COMPETITION OF METAL IONS AND PROTONS FOR SILANOL SITES

A metal ion in a cleaning liquid can bind to hydrophilic, oxide-covered silicon by taking the place of a silanol proton:

SiOH + Mᵢ^(z+) ⇌ SiOMᵢ^((z−1)+) + H⁺

The problems below lead to the fraction θᵢ of sites that metal i holds at equilibrium, and end with Na⁺ and K⁺ traces in weak ammonia.

PREMISES AND SYMBOLS

• Each site is in one of these states: SiOH (fraction s), SiO⁻ (fraction d), or SiOMᵢ (fraction θᵢ). One bound ion takes one site.
• Mass action holds with concentrations. The constants do not depend on coverage or pH, so the model contains no effect of surface charge on binding.
• h = [H⁺] and mᵢ = [Mᵢ] are concentrations of free ions in the liquid at equilibrium, in mol/m³.
• pH = −log₁₀(h/c°), with c° = 1000 mol/m³, which is 1 mol/L.
• Kᵢ = θᵢh/(s mᵢ) is the exchange constant, a pure number for any charge z, because one H⁺ leaves for each ion bound.
• Kₐ = d h/s is the silanol acidity constant, a concentration.
• "Metal" stands for any cation that binds in this way. In ammonia, NH₄⁺ enters the sums as one more such cation.

PROBLEM 1. ONE METAL

(a) Find the fraction θ for a single metal with constant K and free concentration m.
(b) Which m fills half of the sites? Why does this m stay above a positive bound when the pH rises?

Solution

(a) Express every state through s. The two constants give

d = s Kₐ/h and θ = s K m/h.

The fractions add up to 1:

s (1 + Kₐ/h + K m/h) = 1, so s = h/(h + Kₐ + K m).

Inserting this s gives

θ = K m/(h + Kₐ + K m).

(b) Setting θ = 1/2 gives K m = h + Kₐ, hence

m½ = (h + Kₐ)/K.

As h goes to zero, m½ falls towards Kₐ/K and stays above it. The reason is the SiO⁻ state. Subtracting the acidity reaction from the exchange reaction leaves

SiO⁻ + M^(z+) ⇌ SiOM^((z−1)+), with constant K/Kₐ.

This reaction contains no proton. Once the sites have lost their protons, the metal has to fill empty SiO⁻ sites, and the concentration needed for that does not depend on pH.

PROBLEM 2. SEVERAL METALS

Extend the result to any number of metals that share the same sites.

Solution

For each metal, θᵢ = s Kᵢmᵢ/h. The site balance is now

s (1 + Kₐ/h + Σⱼ Kⱼmⱼ/h) = 1.

Define the sum

D = h + Kₐ + Σⱼ Kⱼmⱼ.

Then all fractions have the same denominator:

s = h/D
d = Kₐ/D
θᵢ = Kᵢmᵢ/D

Written out, the competitive isotherm is

θᵢ = Kᵢmᵢ/(h + Kₐ + Σⱼ Kⱼmⱼ).

The sum runs over all binding cations, including i itself. Each term of D is the weight of one site state: h for SiOH, Kₐ for SiO⁻, and Kⱼmⱼ for SiOMⱼ. The weights add up to D, so the fractions add up to 1.

PROBLEM 3. RESPONSE TO pH

Keep all mⱼ fixed and change the pH.

(a) Find the slope of log₁₀ θᵢ against pH.
(b) Find the plateau at high pH and the pH at which half of it is reached.

Solution

(a) With the mⱼ fixed, the pH acts on θᵢ through D alone. From the definition of pH, dh/dpH = −h ln 10. Therefore

d log₁₀ θᵢ/dpH = −(1/(D ln 10)) · dD/dpH = h/D = s.

The slope equals the fraction of sites that still carry a proton. It lies between 0 and 1 and has the same value for every metal, whatever its charge z.

(b) For h → 0 the fraction tends to

θᵢ,max = Kᵢmᵢ/(Kₐ + Σⱼ Kⱼmⱼ).

With h½ = Kₐ + Σⱼ Kⱼmⱼ the isotherm becomes

θᵢ = θᵢ,max/(1 + h/h½).

Half of the plateau is reached at h = h½, that is at pH = −log₁₀(h½/c°). Since h½ is larger than Kₐ when metals are present, they move this midpoint to a lower pH than −log₁₀(Kₐ/c°).

PROBLEM 4. RATIO OF TWO METALS AND THE EFFECT OF A THIRD

(a) Find θᵢ/θⱼ and state what it depends on.
(b) A further cation k is added while h and the other free concentrations stay fixed. By which factor do the other fractions change?
(c) How does θᵢ respond to a small relative change of mₖ?

Solution

(a) The common denominator cancels:

θᵢ/θⱼ = Kᵢmᵢ/(Kⱼmⱼ).

At fixed free concentrations mᵢ and mⱼ the ratio does not depend on pH. It does not depend on Kₐ or on other cations either, since all of these enter through D.

(b) Let D be the sum before the addition and D′ = D + Kₖmₖ the sum after it. Every other fraction is multiplied by

D/D′ = 1 − Kₖmₖ/D′ = 1 − θₖ,

where θₖ is the fraction that the new cation holds. The newcomer takes the same share from every other state.

(c) Differentiate ln θᵢ = ln(Kᵢmᵢ) − ln D:

∂ ln θᵢ/∂ ln mₖ = −θₖ for k ≠ i,
∂ ln θᵢ/∂ ln mᵢ = 1 − θᵢ.

A metal that holds a small fraction of the sites therefore has a weak effect on the others, and its own fraction grows nearly in proportion to its concentration.

PROBLEM 5. FIXED TOTALS INSTEAD OF FIXED FREE IONS

A closed liquid volume touches the surface. S is the amount of sites per volume of liquid, in mol/m³. The total cᵢ of each binding cation, dissolved plus bound, is fixed, and h is set from outside. Does the ratio of two coverages still not depend on pH?

Solution

The mass balance is

cᵢ = mᵢ + S θᵢ = mᵢ (1 + S Kᵢ/D), so mᵢ = cᵢ D/(D + S Kᵢ).

Insert this into the ratio of Problem 4:

θᵢ/θⱼ = (Kᵢcᵢ/(Kⱼcⱼ)) · (D + S Kⱼ)/(D + S Kᵢ).

Now D remains in the ratio. To see how D follows h, insert the mⱼ into the definition of D and collect terms:

D · B(D) = h + Kₐ, with B(D) = 1 − Σⱼ Kⱼcⱼ/(D + S Kⱼ).

The right side is positive, so a solution D > 0 needs B > 0. B increases with D. Where B is positive, the product D · B increases too, and it grows from zero without bound. There is thus one solution for each h, and a larger h gives a larger D.

The last factor of the ratio has the derivative

d/dD [(D + S Kⱼ)/(D + S Kᵢ)] = S (Kᵢ − Kⱼ)/(D + S Kᵢ)².

For Kᵢ > Kⱼ it is positive. The ratio θᵢ/θⱼ then falls when the pH rises, and it stays between two bounds:

cᵢ/cⱼ < θᵢ/θⱼ < Kᵢcᵢ/(Kⱼcⱼ).

The lower bound holds because (D + S Kⱼ)/(D + S Kᵢ) is larger than Kⱼ/Kᵢ for positive D. The answer is no, unless Kᵢ = Kⱼ: with fixed totals and Kᵢ ≠ Kⱼ, the ratio mᵢ/mⱼ of the free concentrations changes with pH, and θᵢ/θⱼ changes with it.

PROBLEM 6. pH AND AMMONIUM IN WEAK AMMONIA

A bath contains C = 10 mol/m³ of dissolved ammonia, counted as NH₃ plus NH₄⁺. Na⁺ and K⁺ are present as fully dissociated chlorides. The bath is so large that exchange with the surface leaves its composition unchanged. Assumed constants of the model are Kₙ = [NH₃]h/[NH₄⁺] = 5 × 10⁻⁷ mol/m³ for ammonium and Kw = h[OH⁻] = 10⁻⁸ mol²/m⁶ for water. Find the pH and [NH₄⁺].

Solution

From Kₙ and the total C,

[NH₄⁺] = C h/(h + Kₙ).

The charges of Na⁺ and K⁺ are balanced by their chloride ions. For the remaining ions, electroneutrality reads

h + C h/(h + Kₙ) = Kw/h.

Multiply by h (h + Kₙ) and collect terms:

h³ + (Kₙ + C) h² − Kw h − Kw Kₙ = 0.

The coefficients change sign once, so by Descartes' rule of signs there is one positive root. It is

h = 2.29 × 10⁻⁸ mol/m³, or pH = 10.64.

The ammonium concentration follows as [NH₄⁺] = 0.437 mol/m³.

PROBLEM 7. Na⁺ AND K⁺ TRACES ON HYDROPHILIC SILICON

The bath of Problem 6 contains free Na⁺ at 10⁻³ mol/m³ and free K⁺ at 5 × 10⁻⁴ mol/m³. The surface is a model of hydrophilic silicon with these assumed parameters:

site density: N = 5 × 10¹⁴ cm⁻²
silanol acidity: Kₐ = 10⁻⁴ mol/m³
exchange constants: K(Na⁺) = 10⁻³, K(K⁺) = 3 × 10⁻³, K(NH₄⁺) = 10⁻⁴

(a) Find the coverages and the number of bound ions per area.
(b) Compare with hydrochloric acid of pH 4 that contains no ammonium and the same free Na⁺ and K⁺.
(c) By which common factor must both trace concentrations in the ammonia bath be multiplied so that Na⁺ and K⁺ together reach 10¹¹ cm⁻²?

Solution

(a) The weights of the site states, in mol/m³, are

SiOH: h = 2.29 × 10⁻⁸
SiO⁻: Kₐ = 10⁻⁴
SiONa: K(Na⁺)m(Na⁺) = 1.00 × 10⁻⁶
SiOK: K(K⁺)m(K⁺) = 1.50 × 10⁻⁶
SiONH₄: K(NH₄⁺)m(NH₄⁺) = 4.37 × 10⁻⁵

Their sum is D = 1.46 × 10⁻⁴ mol/m³. Dividing by D gives

θ(Na⁺) = 0.00684, or 3.42 × 10¹² cm⁻²
θ(K⁺) = 0.0103, or 5.13 × 10¹² cm⁻²
θ(NH₄⁺) = 0.299
d = 0.684

The liquid contains less K⁺ than Na⁺, yet K⁺ holds more sites. In this model its larger exchange constant outweighs its lower concentration.

Ammonium is a competitor in the sense of Problem 4(b). It multiplies both metal coverages by 1 − θ(NH₄⁺) = 0.701, compared with a calculation at the same pH that leaves it out of the sum.

(b) In the acid, h = 0.100 mol/m³ and the ammonium term is absent. The columns of the table are liquid | θ(Na⁺) | θ(K⁺) | θ(K⁺)/θ(Na⁺).

ammonia bath | 0.00684 | 0.0103 | 1.50
bath, ammonium left out of the sum | 0.00975 | 0.0146 | 1.50
hydrochloric acid | 9.99 × 10⁻⁶ | 1.50 × 10⁻⁵ | 1.50

Going from the ammonia bath to the acid divides both coverages by 684. The ratio stays the same, as Problem 4(a) requires.

The slopes of Problem 3 show where the pH matters. In the ammonia bath d log₁₀ θ/dpH = h/D = 1.56 × 10⁻⁴, and in the acid it is 0.999. In the bath the silanol protons are almost all gone, so a further rise of pH at fixed free cations changes the coverages very little. In the acid, one pH unit changes them by nearly a factor of ten.

The coverage θ of each trace metal is plotted on a logarithmic scale against pH, with free Na⁺ held at 10⁻³ mol/m³, free K⁺ at 5 × 10⁻⁴ mol/m³, and ammonium left out of the sum. Both curves climb steeply in acid and level off above the midpoint at pH 6.99. Their vertical distance stays the same throughout, because the ratio of the two coverages does not depend on pH.

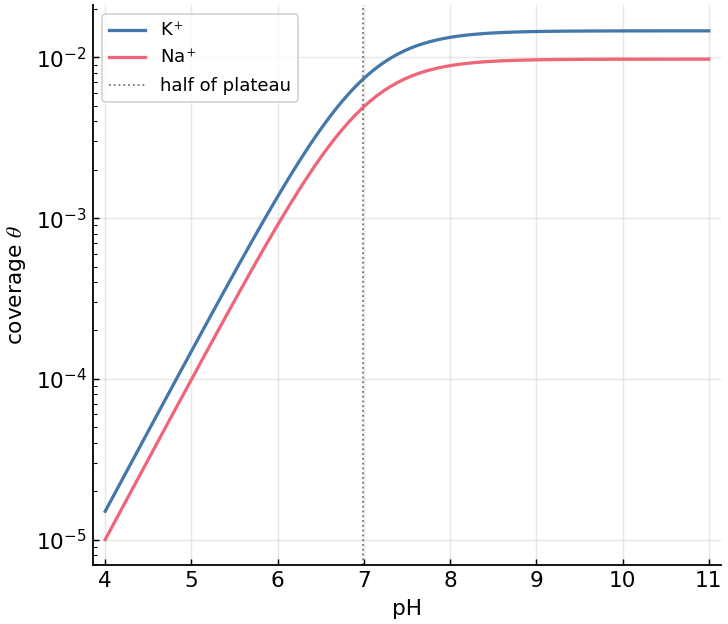

(c) Let f multiply both trace concentrations. The chlorides change with them, so h and [NH₄⁺] keep their values. Define

T = K(Na⁺)m(Na⁺) + K(K⁺)m(K⁺), at the original concentrations,
G = h + Kₐ + K(NH₄⁺)m(NH₄⁺).

The combined coverage is f T/(G + f T). Setting it equal to the target θ* = 2.00 × 10⁻⁴ and solving for f gives

f = θ* G/((1 − θ*) T) = 0.0115.

The required free concentrations are 1.15 × 10⁻⁵ mol/m³ of Na⁺ and 5.75 × 10⁻⁶ mol/m³ of K⁺. The ratio of the two coverages is unchanged, because f cancels in it.

If the liquid is instead a closed volume whose fixed totals of Na⁺ and K⁺ equal the original trace concentrations of (a), the bounds of Problem 5 apply, since they follow from these two totals and a positive D. For every pH, θ(K⁺)/θ(Na⁺) then lies between 0.500 and 1.50.